# Molecular optomechanics: rates, vibrational pumping and instability

**Problem.** A Raman-active vibration is coupled to one laser-driven mode of a plasmonic cavity. Derive (a) the coupling constant, (b) the rates at which the light creates and removes vibrational quanta, (c) the stationary population, (d) the power dependence of the anti-Stokes signal and (e) the threshold of instability. (f) Evaluate the results for a model of the graphene G phonon in a plasmonic gap.

## Premises and conventions

SI units are used and all frequencies are angular. The rates $\kappa$ and $\gamma$ are energy decay rates, so amplitudes decay at $\kappa/2$ and $\gamma/2$.

**P1. Cavity.** A single mode has frequency $\omega_c$ and annihilation operator $a$. Its field at the scatterer is

$$E=E_{\rm zpf}\,(a+a^\dagger),\qquad E_{\rm zpf}=\sqrt{\frac{\hbar\omega_c}{2\varepsilon_0\varepsilon V}} .$$

Here $\varepsilon$ is the relative permittivity of the gap, and this relation defines the mode volume $V$. The mode decays at the rate $\kappa$ into a memoryless bath in its vacuum state.

**P2. Vibration.** A harmonic mode has frequency $\Omega$ and mass-weighted coordinate $Q=Q_{\rm zpf}(b+b^\dagger)$, with $Q_{\rm zpf}=\sqrt{\hbar/2\Omega}$. A memoryless bath at temperature $T$ drives the transitions $n\to n+1$ at the rate $\gamma n_{\rm th}(n+1)$ and $n\to n-1$ at the rate $\gamma(n_{\rm th}+1)n$, where

$$n_{\rm th}=\frac{1}{e^{\hbar\Omega/k_BT}-1}.$$

Both $\gamma$ and $T$ are independent of the laser power.

**P3. Polarizability.** The polarizability along the cavity field is real, independent of the optical frequency and linear in the coordinate: $\alpha(Q)=\alpha_0+\alpha'Q$, with $\alpha'=d\alpha/dQ$.

**P4. Drive.** A coherent laser of frequency $\omega_L$ delivers the power $P$ into an input channel that contributes $\kappa_{\rm in}$ to $\kappa$. The detuning is $\Delta=\omega_L-\omega_c$, so $\Delta>0$ means a laser on the blue side of the cavity. The mean photon number in the cavity is $n_c$.

**P5. Scales.** The frequencies $\Omega$, $\kappa$ and $|\Delta|$ are small compared with $\omega_c$. With the coupling constant $g_0$ found below and $G=g_0\sqrt{n_c}$, the quantities $g_0\sqrt{n+1}$, $G\sqrt{n+1}$ and $\gamma(n+1)$ are small compared with both $\kappa$ and $\Omega$ for the occupied vibrational levels $n$.

## (a) The coupling constant

The field induces the dipole $\alpha E$. Raising the field from zero to $E$ gives this dipole the energy $-\int_0^E\alpha E'\,dE'=-\tfrac12\alpha E^2$. With P1, P3 and $[a,a^\dagger]=1$,

$$H_{\rm pol}=-\tfrac12(\alpha_0+\alpha'Q)\,E_{\rm zpf}^2\left(2a^\dagger a+1+a^2+a^{\dagger2}\right).$$

The terms $a^2$ and $a^{\dagger2}$ oscillate at $2\omega_c$. By P5 this is far above $\Omega$, and they are dropped (rotating-wave approximation). The term 1 in the last bracket gives a constant and a constant force, which is absorbed into the equilibrium position of $Q$. The term $-\alpha_0E_{\rm zpf}^2a^\dagger a$ is a fixed shift of the cavity frequency and is absorbed into $\omega_c$. There remains $-\alpha'E_{\rm zpf}^2\,Q\,a^\dagger a$, that is,

$$\boxed{H_{\rm int}=-\hbar g_0\,a^\dagger a\,(b+b^\dagger),\qquad g_0=\frac{\omega_c\,\alpha'\,Q_{\rm zpf}}{2\varepsilon_0\varepsilon V}}\tag{1}$$

The sign of $Q$ is chosen so that $g_0>0$. According to (1), a displacement $Q_{\rm zpf}$ lowers the cavity frequency by $g_0$.

## (b) The transition rates

**Step 1: the driven cavity.** In the frame rotating at $\omega_L$,

$$\frac{H}{\hbar}=-\Delta\,a^\dagger a+\Omega\,b^\dagger b-g_0\,a^\dagger a\,(b+b^\dagger)+i(\Lambda a^\dagger-\Lambda^*a).\tag{2}$$

The drive strength is fixed by the incoming photon flux through $|\Lambda|^2=\kappa_{\rm in}P/\hbar\omega_L$. At zeroth order in $g_0$ the mean amplitude obeys $d\langle a\rangle/dt=(i\Delta-\kappa/2)\langle a\rangle+\Lambda$. Its stationary value is $\Lambda/(\kappa/2-i\Delta)$, whose squared modulus is

$$n_c=\frac{\kappa_{\rm in}}{\Delta^2+\kappa^2/4}\,\frac{P}{\hbar\omega_L}.\tag{3}$$

Choose the phase of $\Lambda$ so that the stationary amplitude is real and positive, and write $a=\sqrt{n_c}+d$. This displacement removes the drive from the equation of motion. The operator $d$ therefore describes an undriven damped mode, which by P1 relaxes to its vacuum.

**Step 2: mean force and fluctuating force.** The photon number is

$$a^\dagger a=n_c+\delta n,\qquad \delta n=\sqrt{n_c}\,(d+d^\dagger)+d^\dagger d .$$

The mean part contributes $-g_0n_c(b+b^\dagger)$ to (2). Completing the square shows that it displaces $b$ by $g_0n_c/\Omega$, and from now on $b$ is measured from this new equilibrium. The displacement lowers the cavity frequency by $2g_0^2n_c/\Omega=2G^2/\Omega$. By P5 this shift is small compared with $\kappa$, and it is dropped from $\Delta$. The perturbation that causes transitions is $-\hbar g_0\,\delta n\,(b+b^\dagger)$.

**Step 3: spectrum of the fluctuations.** In the vacuum of $d$, an operator $d$ on the far right or $d^\dagger$ on the far left gives zero. One product then survives in the correlation function:

$$\langle\delta n(t)\,\delta n(0)\rangle=n_c\,\langle d(t)\,d^\dagger(0)\rangle .$$

For $t>0$, $d(t)$ equals $d(0)e^{(i\Delta-\kappa/2)t}$ plus bath noise that entered after time zero. That noise is uncorrelated with $d^\dagger(0)$, because the bath has no memory. Use $\langle dd^\dagger\rangle=1$, and note that reversing the sign of $t$ conjugates a stationary correlation function of this form. For either sign of $t$,

$$\langle\delta n(t)\,\delta n(0)\rangle=n_c\,e^{i\Delta t-\kappa|t|/2}.$$

Define the spectrum with the kernel $e^{+i\omega t}$. The two half-axes give complex conjugate contributions:

$$S(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}\langle\delta n(t)\,\delta n(0)\rangle\,dt=2\,{\rm Re}\,\frac{n_c}{\kappa/2-i(\omega+\Delta)}=\frac{n_c\,\kappa}{(\omega+\Delta)^2+\kappa^2/4}.\tag{4}$$

**Step 4: perturbation theory.** Let the vibration start in level $n$ and the light, including its bath, in the state $|0\rangle$. Since $\langle n+1|b^\dagger|n\rangle=\sqrt{n+1}$, the first-order amplitude for reaching level $n+1$ with the light in a state $|f\rangle$ is

$$A_f=ig_0\sqrt{n+1}\int_0^t e^{i\Omega t_1}\langle f|\delta n(t_1)|0\rangle\,dt_1 .$$

Sum $|A_f|^2$ over a complete set of final states:

$$\sum_f|A_f|^2=g_0^2(n+1)\int_0^t\!\!\int_0^t e^{-i\Omega(t_2-t_1)}\langle\delta n(t_2)\,\delta n(t_1)\rangle\,dt_1\,dt_2 .$$

The integrand depends on $t_2-t_1$ and decays over a time $2/\kappa$. For $t\gg1/\kappa$ the double integral therefore becomes $t\,S(-\Omega)$. Equation (4) gives $g_0^2S\le4G^2/\kappa$, so by P5 there are times $t\gg1/\kappa$ at which the transition probability is still small, and a constant rate is defined.

For the downward transition the matrix element is $\sqrt n$ and $\Omega$ changes sign. The optical rates are thus $(n+1)\Gamma_+$ for $n\to n+1$ and $n\Gamma_-$ for $n\to n-1$, with $\Gamma_\pm=g_0^2S(\mp\Omega)$:

$$\boxed{\Gamma_\pm=\frac{g_0^2\,n_c\,\kappa}{(\Delta\mp\Omega)^2+\kappa^2/4}}\tag{5}$$

By energy conservation, an upward transition converts a laser photon into a Stokes photon at $\omega_L-\Omega$. A downward transition converts one into an anti-Stokes photon at $\omega_L+\Omega$. At fixed $n_c$, each rate is largest when its scattered photon is resonant with the cavity, which happens at $\Delta=\Omega$ for $\Gamma_+$ and at $\Delta=-\Omega$ for $\Gamma_-$.

## (c) The population

The optical and thermal baths are taken to be independent, so their rates add. Define

$$W_\uparrow=\gamma n_{\rm th}+\Gamma_+,\qquad W_\downarrow=\gamma(n_{\rm th}+1)+\Gamma_- .$$

By P5 the transition rates are small compared with $\Omega$. Coherences between different levels then oscillate rapidly and average out of the equations for the level probabilities $p_n$, which obey

$$\dot p_n=W_\uparrow\left[n\,p_{n-1}-(n+1)p_n\right]+W_\downarrow\left[(n+1)p_{n+1}-n\,p_n\right].\tag{6}$$

Multiply by $n$ and sum over all levels. After a shift of the summation index, the first bracket gives $\sum_n[(n+1)^2-n(n+1)]p_n=\bar n+1$, where $\bar n=\sum_n np_n$. The second gives $\sum_n[n(n-1)-n^2]p_n=-\bar n$. Hence

$$\frac{d\bar n}{dt}=W_\uparrow(\bar n+1)-W_\downarrow\bar n=W_\uparrow-\gamma_{\rm eff}\,\bar n,\qquad \gamma_{\rm eff}=\gamma+\Gamma_--\Gamma_+ .\tag{7}$$

For $\gamma_{\rm eff}>0$ the mean relaxes at the rate $\gamma_{\rm eff}$ to the value $W_\uparrow/\gamma_{\rm eff}$:

$$\boxed{n_b=\frac{\gamma n_{\rm th}+\Gamma_+}{\gamma+\Gamma_--\Gamma_+}}\tag{8}$$

The $\Gamma_+$ in the numerator comes from the 1 in the factor $n+1$. It is spontaneous Stokes scattering, which pumps the vibration. The terms $\Gamma_\pm$ in the denominator come from the parts of the rates proportional to $n$, and they change the damping.

The full stationary distribution follows by balancing the flow between neighbouring levels, $(n+1)W_\uparrow p_n=(n+1)W_\downarrow p_{n+1}$. This gives $p_n=(1-r)r^n$ with $r=W_\uparrow/W_\downarrow$. Its mean $r/(1-r)$ reproduces (8), and it can be normalized when $r<1$, which is again the condition $\gamma_{\rm eff}>0$.

## (d) Power dependence of the signals

Each optical transition produces one scattered photon. Let a fraction $\eta$ of these photons, the same for both lines, be collected. Averaging the rates over $p_n$ gives the photon fluxes

$$\Phi_S=\eta\,\Gamma_+(n_b+1),\qquad \Phi_{aS}=\eta\,\Gamma_-\,n_b .\tag{9}$$

At fixed detuning, (3) and (5) give $\Gamma_\pm=c_\pm P$ with the power-independent coefficients

$$c_\pm=\frac{g_0^2\,\kappa\,\kappa_{\rm in}}{\hbar\omega_L\,(\Delta^2+\kappa^2/4)\,\left[(\Delta\mp\Omega)^2+\kappa^2/4\right]} .$$

Insert (8) into (9) and expand at small $P$:

$$\Phi_{aS}=\eta c_-P\,\frac{\gamma n_{\rm th}+c_+P}{\gamma-(c_+-c_-)P}=\eta c_-\left[n_{\rm th}P+\frac{c_+(n_{\rm th}+1)-c_-n_{\rm th}}{\gamma}\,P^2+O(P^3)\right].\tag{10}$$

The closed form contains two power scales,

$$P_1=\frac{\gamma n_{\rm th}}{c_+},\qquad P_*=\frac{\gamma}{c_+-c_-},$$

of which $P_*$ can have either sign. In terms of them,

$$\Phi_{aS}=\frac{\eta c_+c_-}{\gamma}\,\frac{P\,(P+P_1)}{1-P/P_*},\qquad s\equiv\frac{d\ln\Phi_{aS}}{d\ln P}=1+\frac{P}{P+P_1}+\frac{P}{P_*-P}.\tag{11}$$

For $P_1\ll|P_*|$ there are three regimes.

1. **Thermal regime, $P\ll P_1$.** Here $n_b\simeq n_{\rm th}$, and $\Phi_{aS}\simeq\eta c_-n_{\rm th}P$ is linear in the power.
2. **Vibrational pumping, $P_1\ll P\ll|P_*|$.** Here $n_b\simeq c_+P/\gamma$, and $\Phi_{aS}\simeq\eta c_+c_-P^2/\gamma$ is quadratic. One factor of $P$ comes from the Stokes event that creates the quantum, and the other from the anti-Stokes event that removes it. The Stokes flux remains linear as long as $n_b\ll1$.
3. **Modified damping, $P$ comparable with $|P_*|$.** For $P_*>0$ the slope $s$ grows without bound as $P\to P_*$. For $P_*<0$ the population tends to $c_+/(c_--c_+)$ at $P\gg|P_*|$, and $s$ returns to 1.

The ratio of the two scales is $P_1/|P_*|=n_{\rm th}\,|1-c_-/c_+|$. For $c_+\ge c_-$ it is smaller than $n_{\rm th}$, so $n_{\rm th}\ll1$ is then sufficient for a quadratic range to exist.

## (e) The instability

**Step 1: the threshold.** Write $L_\pm=(\Delta\mp\Omega)^2+\kappa^2/4$. Since $L_--L_+=4\Delta\Omega$, equation (5) gives

$$\Gamma_+-\Gamma_-=\frac{4g_0^2\,n_c\,\kappa\,\Delta\,\Omega}{L_+L_-}.\tag{12}$$

This difference has the sign of $\Delta$. For $\Delta<0$ the light adds damping. For $\Delta=0$ the damping is unchanged and $n_b=n_{\rm th}+\Gamma_+/\gamma$ is finite at each power. For $\Delta>0$ the light reduces the damping, and $\gamma_{\rm eff}$ vanishes when

$$\boxed{\Gamma_+-\Gamma_-=\gamma}\tag{13}$$

The threshold power is therefore $P_*$. Solving (12) and (13) for the photon number gives

$$n_c^*=\frac{\gamma\,L_+L_-}{4g_0^2\,\kappa\,\Delta\,\Omega},\qquad n_c^*\big|_{\Delta=\Omega}=\frac{\gamma\kappa}{4g_0^2}\left(1+\frac{\kappa^2}{16\Omega^2}\right).\tag{14}$$

The second form uses $L_+=\kappa^2/4$ and $L_-=4\Omega^2+\kappa^2/4$ at $\Delta=\Omega$.

At threshold, (7) gives the linear growth $\bar n(t)=\bar n(0)+W_\uparrow t$. Above threshold it gives

$$\bar n(t)=\left[\bar n(0)+\frac{W_\uparrow}{|\gamma_{\rm eff}|}\right]e^{|\gamma_{\rm eff}|t}-\frac{W_\uparrow}{|\gamma_{\rm eff}|}.$$

No stationary state exists in either case. These solutions hold for as long as the growing population satisfies P2, P3 and P5.

**Step 2: check with the amplitude equations.** Let $d$ and $b$ now denote mean amplitudes. To first order in them, (2) and the two damping terms give

$$\dot d=(i\Delta-\kappa/2)\,d+iG\,(b+b^*),\qquad \dot b=-(i\Omega+\gamma/2)\,b+iG\,(d+d^*).$$

By P5, $b$ oscillates as $e^{-i\Omega t}$ with an envelope that changes slowly on the time scale $1/\kappa$. The cavity follows this motion:

$$d=\frac{iG\,b}{\kappa/2-i(\Delta+\Omega)}+\frac{iG\,b^*}{\kappa/2-i(\Delta-\Omega)} .$$

Insert this into the equation for $b$ and keep the resonant terms, those proportional to $b$. The result is $\dot b=-(i\Omega+\gamma/2+\Sigma)\,b$, with

$$\Sigma=G^2\left[\frac{1}{\kappa/2-i(\Delta+\Omega)}-\frac{1}{\kappa/2+i(\Delta-\Omega)}\right].$$

Comparison with (5) shows that $2\,{\rm Re}\,\Sigma=\Gamma_--\Gamma_+$. The amplitude thus decays at $\gamma_{\rm eff}/2$, and a coherent oscillation starts to grow at the same threshold (13) as the population.

## (f) Illustration: a model G phonon in a plasmonic gap

**Model sheet.** The G phonon of graphene is represented by a sheet whose structure and parameters are assumed, so the results below are those of the model. Each cell holds two atoms of mass $M$. Their relative in-plane displacement has two components $x_\sigma$ ($\sigma=1,2$), with reduced mass $\mu=M/2$ and $Q_\sigma=\sqrt\mu\,x_\sigma$. All these oscillators have the same frequency $\Omega$ and independent baths with the same $\gamma$ and $T$. The in-plane polarizability derivatives of a cell are assumed to be

$$\frac{\partial\boldsymbol\alpha}{\partial x_1}=4\pi\varepsilon_0R\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \frac{\partial\boldsymbol\alpha}{\partial x_2}=4\pi\varepsilon_0R\begin{pmatrix}0&1\\1&0\end{pmatrix},$$

and the out-of-plane components are taken to be zero. The cavity field covers $N$ cells with uniform strength, and a fraction $\xi$ of its square lies in the plane.

**Reduction to one mode.** Let the in-plane field at cell $j$ make the angle $\varphi_j$ with the first axis. Projecting the two tensors on this direction gives the factors $\cos2\varphi_j$ and $\sin2\varphi_j$. By (1), the couplings are

$$g_{j1}=g_{\rm cell}\cos2\varphi_j,\qquad g_{j2}=g_{\rm cell}\sin2\varphi_j,\qquad g_{\rm cell}=\frac{\omega_c\,\xi\,(4\pi\varepsilon_0R)\,x_{\rm zpf}}{2\varepsilon_0\varepsilon V},$$

where $x_{\rm zpf}=\sqrt{\hbar/2\mu\Omega}$. Define the collective operator

$$b=\frac1{g_0}\sum_{j,\sigma}g_{j\sigma}b_{j\sigma},\qquad g_0^2=\sum_{j,\sigma}g_{j\sigma}^2=N g_{\rm cell}^2 .$$

Then $[b,b^\dagger]=1$, and the summed interaction takes the form (1). An orthogonal change of basis leaves the energy and the damping of identical oscillators unchanged. The other $2N-1$ combinations therefore decouple from the cavity and stay thermal, and parts (b) to (e) apply to $b$ with $g_0=\sqrt N\,g_{\rm cell}$.

**Inputs.** Take $M$ = 12 amu, $T$ = 300 K and $\Delta=\Omega$, together with these assumed parameters.

| Assumed parameter | Value |
|---|---|
| Phonon energy $\hbar\Omega$ | 200 meV |
| Phonon width $\hbar\gamma$ | 1 meV |
| Polarizability derivative $R$ | 100 Å² |
| Area of one cell | 0.05 nm² |
| Area covered by the field | 100 nm² |
| Cavity energy $\hbar\omega_c$ | 1.7 eV |
| Cavity width $\hbar\kappa$ | 100 meV |
| Mode volume $V$ | 100 nm³ |
| Gap permittivity $\varepsilon$ | 2 |
| In-plane fraction $\xi$ | 0.1 |
| Input fraction $\kappa_{\rm in}/\kappa$ | 0.1 |
| Collected fraction $\eta$ | 0.1 |

**Coupling.** The field covers $N$ = 2000 cells, and $x_{\rm zpf}$ = 0.0417 Å. This gives $\hbar g_{\rm cell}$ = 0.0223 meV and $\hbar g_0$ = 0.997 meV.

**Power scales.** The laser photon energy is 1.90 eV, the thermal population is $n_{\rm th}$ = 4.37 × 10⁻⁴, and the ratio of the rates is $\Gamma_-/\Gamma_+$ = 0.0154. Optical pumping equals thermal excitation at $P_1$ = 0.0216 mW. Equation (14) puts the instability at $n_c^*$ = 25.6 photons, which by (3) requires $P_*$ = 50.2 mW.

**Stationary states.** Equations (3), (5), (8), (9) and (11) give the following values.

| $P$ (mW) | $n_c$ | $\Gamma_+/\gamma$ | $n_b$ | $\Phi_{aS}$ (s⁻¹) | Slope $s$ |
|---|---|---|---|---|---|
| 0.002 | 0.00102 | 4.04 × 10⁻⁵ | 4.77 × 10⁻⁴ | 45.1 | 1.08 |
| 0.02 | 0.0102 | 4.04 × 10⁻⁴ | 8.42 × 10⁻⁴ | 795 | 1.48 |
| 1 | 0.509 | 0.0202 | 0.0211 | 9.96 × 10⁵ | 2.00 |
| 40 | 20.4 | 0.809 | 3.97 | 7.51 × 10⁹ | 5.91 |

At the highest power the small parameter of P5 is $G\sqrt{n_b+1}/\kappa$ = 0.10, and the static cavity shift dropped in part (b) is 0.0020 of $\kappa$.

The first row lies in the nearly linear thermal regime, and the second lies at the crossover near $P_1$. The third row shows the quadratic law of vibrational pumping. In the last row the light has reduced the damping to $\gamma_{\rm eff}/\gamma$ = 0.204, and the anti-Stokes flux rises faster than quadratically as the model approaches its instability at 50.2 mW.

The full anti-Stokes flux (11) is compared in the figure with its linear thermal limit and its quadratic pumping limit, for the model at $\Delta=\Omega$ and $T$ = 300 K. The two limits cross at $P_1$ = 0.0216 mW, where the flux passes from the first to the second. At the highest powers the reduced damping lifts the flux above the quadratic law, and it rises steeply at the right edge, just below the threshold $P_*$ = 50.2 mW.

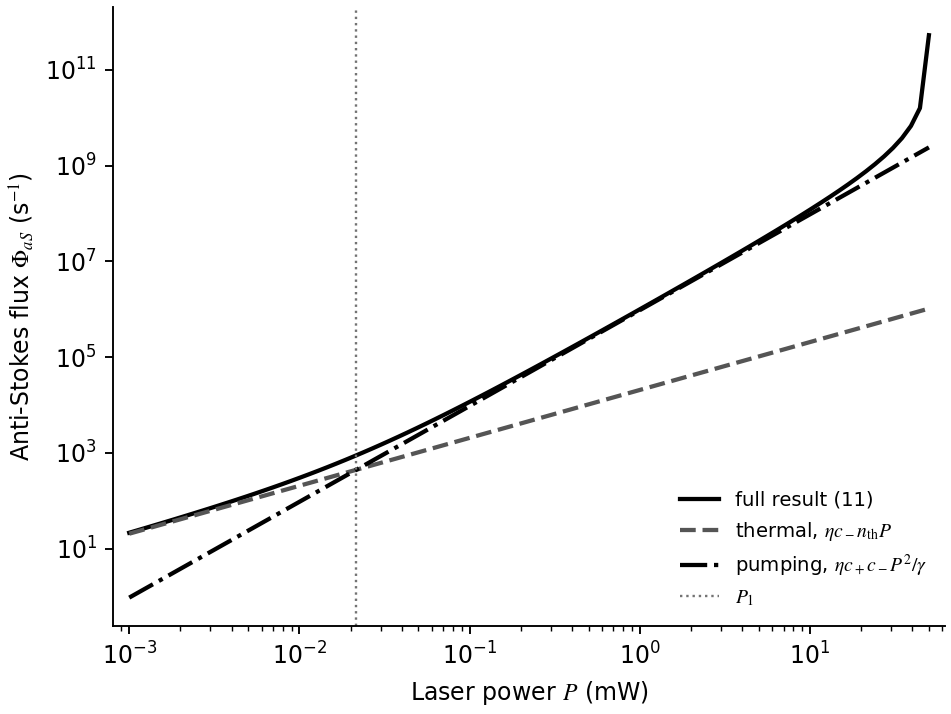

